MAGNON DISPERSION AND SPIN-WAVE STIFFNESS FROM HEISENBERG PARAMETERS

1. Conventions and premises

The crystal is a Bravais lattice with one atom per cell. It has N_s sites at positions R_i and periodic boundary conditions, and R_ij = R_j − R_i. Space is divided into non-overlapping cells, one around each site. Greek indices label Cartesian components. As a factor, i is the imaginary unit.

The electron spin in cell i, in units of ħ, is

Ŝ_i = ∫_(cell i) ψ†(r) (σ/2) ψ(r) d³r,

with ψ the two-component electron field and σ the Pauli matrices. Its expectation value is s_i = ⟨Ŝ_i⟩.

The g factor is taken positive, so the moment of the cell is −g μB s_i. Write this moment as M μB e_i, with e_i a unit vector and M a positive pure number. Then

s_i = −(M/g) e_i.  (1)

Spin and moment are antiparallel. We carry g as a symbol and put g = 2 in the results.

A1. Hamiltonian. Ĥ contains the kinetic energy, the Coulomb interactions with the nuclei fixed, and the Zeeman term g μB Σ_i B_i·Ŝ_i. The field B_i is uniform within cell i. Spin-orbit coupling, dipolar interactions and the orbital coupling to the field are left out. The temperature is zero.

A2. Rigid moments. M is the same on all sites and does not depend on the directions e_i.

A3. Constrained energy. E({e_i}) is the minimum of ⟨Ĥ⟩ over normalised states with the cell spins (1). The search can be done first at fixed density and magnetisation density, then over those densities. Hence E is also the minimum of the spin-density functional under the same constraints. We assume that E is differentiable and that the constraints can be imposed by Lagrange multipliers.

A4. Adiabatic motion. At each instant, the rate of change of s_i is evaluated in the minimising state that belongs to the present directions.

A5. Heisenberg form. Up to a constant,

E = − Σ_(i≠j) J_ij e_i·e_j − M μB Σ_i e_i·B_i.  (2)

The sum runs over ordered pairs, so each bond occurs twice. The J_ij are real energies that depend on R_ij, with J_ij = J_ji and J_ii = 0. Positive J_ij favours parallel moments. The sum Σ_j |J_0j| R_0j⁴ is finite.

Define the lattice Fourier transform

J(q) = Σ_j J_0j exp(i q·R_0j) = Σ_j J_0j cos(q·R_0j).  (3)

The sine terms cancel because the neighbours at R and −R have equal couplings. So J(q) is real and even.

A6. Ferromagnetism. J(q) ≤ J(0) for all q.

A6 makes the aligned state a ground state. To see this, put e_q = (1/N_s) Σ_i e_i exp(−i q·R_i). Parseval's theorem gives Σ_q |e_q|² = 1, with q in the Brillouin zone. In zero field, (2) becomes

E = −N_s Σ_q J(q) |e_q|² ≥ −N_s J(0),

and the aligned state attains this bound.

2. The torque equation

Step 1: commutators. Spins of different cells commute because the cells do not overlap. Within one cell the angular momentum algebra holds:

[Ŝ_iα, Ŝ_jβ] = i δ_ij Σ_γ ε_αβγ Ŝ_iγ.

For c-number vectors λ_j it follows that

i [Σ_j λ_j·Ŝ_j, Ŝ_i] = λ_i × Ŝ_i.  (4)

Step 2: the constrained state. By A3 the minimising state makes the expectation value of

K̂ = Ĥ + Σ_j λ_j·Ŝ_j

stationary, where the λ_j are the Lagrange multipliers. It is therefore an eigenstate of K̂. In an eigenstate of K̂, the commutator of K̂ with any operator has zero expectation value. Thus

⟨[Ĥ, Ŝ_i]⟩ = −⟨[Σ_j λ_j·Ŝ_j, Ŝ_i]⟩.  (5)

Step 3: the motion. The physical time evolution is generated by Ĥ. Use the Ehrenfest theorem, evaluate it by A4, and insert (5) and (4):

ħ ds_i/dt = i ⟨[Ĥ, Ŝ_i]⟩ = −λ_i × s_i.  (6)

The right side is perpendicular to s_i. The length of s_i is conserved, consistent with A2.

Step 4: the multipliers. Pass to the minimising state for slightly different directions, holding the λ_j in K̂ fixed. Stationarity of ⟨K̂⟩ gives, to first order,

δE + Σ_j λ_j·δs_j = 0.

By (1), δs_j = −(M/g) δe_j, and each δe_j is an arbitrary small vector perpendicular to e_j. So the part of λ_i perpendicular to e_i equals the perpendicular part of (g/M) ∂E/∂e_i. The parallel part drops out of the cross product in (6).

Step 5: the closed equation. Insert this result and (1) into (6):

−(M/g) ħ de_i/dt = (∂E/∂e_i) × e_i.

Reversing the cross product gives

ħ de_i/dt = (g/M) e_i × ∂E/∂e_i.  (7)

Step 6: the Heisenberg gradient. In the double sum of (2), e_i appears once as the first factor and once as the second. Since J_ij = J_ji,

∂E/∂e_i = −2 Σ_j J_ij e_j − M μB B_i.

Equation (7) becomes the torque equation

ħ de_i/dt = −(2g/M) Σ_j J_ij e_i × e_j − g μB e_i × B_i.  (8)

Two consequences fix its sign and its symmetry.

• Without exchange, ħ de_i/dt = g μB B_i × e_i. The moment precesses counterclockwise, seen from the tip of B_i, at angular frequency g μB |B_i|/ħ.

• Summed over i, the exchange term vanishes, because J_ij is symmetric and e_i × e_j is antisymmetric. In zero field the total moment is conserved.

3. Linearisation

Take the ground state along the unit vector ẑ. Let the field be B_i = B_0 ẑ + B_i⊥, with B_0 ≥ 0 constant and B_i⊥ small and perpendicular to ẑ. Write

e_i = √(1 − |v_i|²) ẑ + v_i,

with v_i perpendicular to ẑ and |v_i| ≪ 1. The z component departs from 1 at second order in v_i. To first order in v_i and B_i⊥,

e_i × e_j = ẑ × (v_j − v_i),

e_i × B_i = ẑ × (B_i⊥ − B_0 v_i).

Equation (8) reduces to

ħ dv_i/dt = ẑ × [(2g/M) Σ_j J_ij (v_i − v_j) + g μB (B_0 v_i − B_i⊥)].  (9)

Introduce the circular components

u_i = v_ix − i v_iy,  b_i = B_ix − i B_iy.

The operation ẑ × sends (v_x, v_y) to (−v_y, v_x). It therefore multiplies a circular component by −i. Take the circular component of (9) and multiply by i:

iħ du_i/dt = (2g/M) Σ_j J_ij (u_i − u_j) + g μB B_0 u_i − g μB b_i.  (10)

This is a linear equation of Schrödinger form on the lattice, with b_i as a source.

4. Dispersion

Set b_i = 0. The coefficients of (10) are invariant under lattice translations, so try

u_i = u exp[i(q·R_i − ωt)].

Then u_j = u_i exp(i q·R_ij), and by (3)

Σ_j J_ij (u_i − u_j) = [J(0) − J(q)] u_i.

The left side of (10) is ħω u_i. Hence

ħω(q) = (2g/M) [J(0) − J(q)] + g μB B_0.  (11)

The N_s plane waves of the Brillouin zone span all functions on the lattice, so (11) gives the complete linear spectrum. For g = 2 and B_0 = 0,

ħω(q) = (4/M) [J(0) − J(q)].  (12)

The factor 4 is the product of g = 2 and the factor 2 from counting each bond twice.

• By A6, ω(q) ≥ 0. Since J(q) is even, ω(−q) = ω(q).

• In zero field ω(0) = 0. The q = 0 mode is a common rotation of all moments, which leaves the exchange energy unchanged. This is the Goldstone mode.

• Suppose the energy is written as −Σ J′_ij s_i·s_j, with each bond counted once and |s_i| = S = M/g. Comparison with (2) gives J′_ij = 2J_ij/S². The same spectrum then reads ħω(q) = S [J′(0) − J′(q)] in zero field.

5. The magnon as a pole of the spin response

Drive (10) with

b_i = b exp[i(q·R_i − ωt) + ηt],  η → 0⁺.

The factor exp(ηt) switches the field on from the remote past and selects the retarded response. The driven solution has the same dependence on site and time, with amplitude u given by

ħ(ω + iη) u = ħω(q) u − g μB b.

Here ω(q) is the frequency (11). Define the transverse susceptibility per site as the induced circular moment divided by the field, χ = M μB u/b. Then

χ(q, ω) = g M μB² / [ħω(q) − ħω − iħη].  (13)

The linear response has a simple pole at the magnon frequency. Its imaginary part is

Im χ(q, ω) = π g M μB² δ(ħω − ħω(q)).

Under A1–A6 the line has zero width, and its weight is the same at every q.

Now take ω = 0, B_0 = 0 and a wave vector with J(q) < J(0). Equations (11) and (13) give

J(0) − J(q) = M² μB² / [2χ(q, 0)].  (14)

So the static transverse response and the moment M determine the dispersion.

6. Finite cone angle and the energy of one magnon

In zero field consider the spin spiral

e_i = (sin θ cos φ_i, sin θ sin φ_i, cos θ),  φ_i = ωt − q·R_i.

Its circular component is u_i = sin θ exp[i(q·R_i − ωt)], the plane wave of Section 4 at finite amplitude. By (3), summing over neighbours multiplies the transverse part by J(q) and the z part by J(0):

Σ_j J_ij e_j = J(q) e_i + [J(0) − J(q)] cos θ ẑ.

The first term drops out of the cross product in (8). Also de_i/dt = ω ẑ × e_i. The spiral therefore solves the nonlinear equation (8) if

ħω = (2g/M) [J(0) − J(q)] cos θ.  (15)

For θ → 0 this returns (11) at B_0 = 0.

The same prefactor follows from the energy, without the equation of motion. In the spiral,

e_i·e_j = cos²θ + sin²θ cos(q·R_ij).

By (2), its energy above the aligned state is

ΔE = N_s [J(0) − J(q)] sin²θ.  (16)

By (1), the z component of the total spin has changed by

n = N_s (M/g) (1 − cos θ)

units of ħ. Define one magnon as one such unit, which lowers the total moment by g μB. Since sin²θ = (1 − cos θ)(1 + cos θ), the energy per magnon is

ΔE/n = (g/M) (1 + cos θ) [J(0) − J(q)].

For θ → 0 this tends to (2g/M) [J(0) − J(q)]. The energy of one magnon thus equals ħ times the precession frequency. Equation (16) also shows how to obtain J(0) − J(q) from the constrained energy of a static spiral.

7. Long wavelengths: the stiffness

Take g = 2, B_0 = 0 and N_s → ∞, so that q is continuous. With (3), equation (12) reads

ħω(q) = (4/M) Σ_j J_0j [1 − cos(q·R_0j)].  (17)

Integrating the inequality 0 ≤ 1 − cos x ≤ x²/2 twice from 0 gives

0 ≤ x²/2 − (1 − cos x) ≤ x⁴/24.

Apply this to each term of (17):

ħω(q) = Σ_αβ D_αβ q_α q_β − r(q),

D_αβ = (2/M) Σ_j J_0j R_0j,α R_0j,β,

|r(q)| ≤ (1/(6M)) Σ_j |J_0j| (q·R_0j)⁴.  (18)

The sums converge by A5, so the remainder is at most of order q⁴. If no coupling is negative, then r(q) ≥ 0 and the quadratic form is an upper bound on the dispersion.

A7. Cubic symmetry. The lattice and the couplings J_0j are invariant under the full cubic point group.

The mirror x → −x permutes the neighbours and reverses the sign of R_x R_y and R_x R_z. So D_xy = D_xz = 0, and the mirror y → −y gives D_yz = 0. The threefold rotation about [111] permutes the axes, so D_xx = D_yy = D_zz. Each diagonal element is then one third of the trace, (2/M) Σ_j J_0j R_0j². Therefore

ħω(q) = D q² + O(q⁴),  D = (2/(3M)) Σ_j J_0j R_0j².  (19)

D is the spin-wave stiffness, an energy times a length squared. Equation (12) holds under A1–A6 for small amplitudes, and (19) needs A7 in addition.

8. The bcc lattice with two neighbour shells

Let a be the edge of the conventional cube. Keep two couplings and set the others to zero:

• J₁ to the 8 first neighbours at (a/2)(±1, ±1, ±1), with R² = 3a²/4;

• J₂ to the 6 second neighbours at a(±1, 0, 0), a(0, ±1, 0) and a(0, 0, ±1), with R² = a².

In the first shell the three signs are independent, so the sum of exponentials factorises. The second shell consists of three opposite pairs. With c_α = cos(q_α a/2),

J(q) = 8J₁ c_x c_y c_z + 2J₂ [cos(q_x a) + cos(q_y a) + cos(q_z a)].

In particular J(0) = 8J₁ + 6J₂. Use cos(q_α a) = 2c_α² − 1 in (12):

ħω(q) = (4/M) [8J₁ (1 − c_x c_y c_z) + 4J₂ (3 − c_x² − c_y² − c_z²)].  (20)

The second moment of the couplings is

Σ_j J_0j R_0j² = 8J₁ (3a²/4) + 6J₂ a² = 6a² (J₁ + J₂).

By (19),

D = 4a² (J₁ + J₂)/M.  (21)

The two shells enter D with equal weight: the larger distance of the second compensates for its smaller number of sites.

Three points of the zone boundary follow from (20):

H: q = (2π/a)(1, 0, 0), c = (−1, 1, 1), ħω = (4/M) 16J₁.

N: q = (2π/a)(1/2, 1/2, 0), c = (0, 0, 1), ħω = (4/M)(8J₁ + 8J₂).

P: q = (2π/a)(1/2, 1/2, 1/2), c = (0, 0, 0), ħω = (4/M)(8J₁ + 12J₂).

Stability. The values at H and P show that A6 requires

J₁ ≥ 0 and 2J₁ + 3J₂ ≥ 0.  (22)

These conditions are also sufficient. For J₂ ≥ 0, neither term of (20) is negative. For J₂ < 0, put p = c_x c_y c_z, so that |p| ≤ 1. The inequality of the arithmetic and geometric means gives

c_x² + c_y² + c_z² ≥ 3|p|^(2/3) ≥ 3p.

The bracket in (20) is then at least (8J₁ + 12J₂)(1 − p), which is not negative by (22).

A positive stiffness does not suffice for stability. For J₁ > 0 and −J₁ < J₂ < −2J₁/3, equation (21) gives D > 0 while the mode at P has negative energy.

Along [100], from the zone centre to H, equation (20) becomes

ħω(q) = (4/M) {8J₁ [1 − cos(qa/2)] + 2J₂ [1 − cos(qa)]}.  (23)

In this direction Σ_j J_0j (q·R_0j)⁴ = q⁴a⁴ (J₁ + 4J₂)/2. For positive J₁ and J₂, equations (18) and (21) bound the relative deviation from the parabola:

0 ≤ 1 − ħω(q)/(Dq²) ≤ (qa)² (J₁ + 4J₂) / [48 (J₁ + J₂)].  (24)

9. Numerical illustration: a two-shell model of bcc Fe

The spin moment of bcc Fe is 2.13 μB per atom (compiled value, Ekholm 2018), so M = 2.13. The other parameters are assumed: a = 2.9 Å, J₁ = 15 meV and J₂ = 5 meV, in the convention of (2). The results below therefore belong to the model. Both couplings are positive, so (22) is satisfied.

The ingredients are

4/M = 1.88,

J(0) = 8J₁ + 6J₂ = 150 meV,

Σ_j J_0j R_0j² = 6a² (J₁ + J₂) = 1009 meV Å².

The zone-boundary magnon energies are 300 meV at N, 338 meV at P and 451 meV at H.

Equation (19) gives the stiffness

D = 316 meV Å².

The first shell supplies 75 % of it and the second 25 %.

Along [100], put q = ξ (2π/a) and compare (23) with the parabola:

ξ = 1/8: q = 0.271 Å⁻¹, ħω = 22.7 meV, Dq² = 23.2 meV.

ξ = 1/4: q = 0.542 Å⁻¹, ħω = 84.8 meV, Dq² = 92.7 meV.

ξ = 1/2: q = 1.08 Å⁻¹, ħω = 263 meV, Dq² = 371 meV.

ξ = 1: q = 2.17 Å⁻¹, ħω = 451 meV, Dq² = 1483 meV.

At each point the dispersion lies below the parabola, as (24) requires. The relative deviation is 2.22 % at ξ = 1/8, within the bound of 2.25 %. At ξ = 1/4 it is 8.51 %, within the bound of 9.00 %.

How far into the zone does the stiffness alone describe the magnon energy? The figure compares the dispersion (23) with the parabola Dq² along [100], from the zone centre to H, for M = 2.13, J₁ = 15 meV and J₂ = 5 meV. The two curves stay close up to about ξ = 1/4 and then separate: the parabola climbs to 1483 meV at H, while the dispersion levels off at 451 meV.

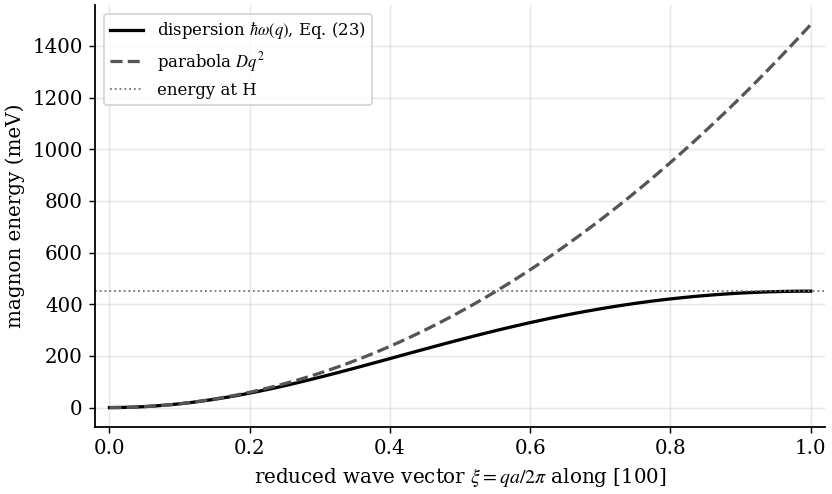

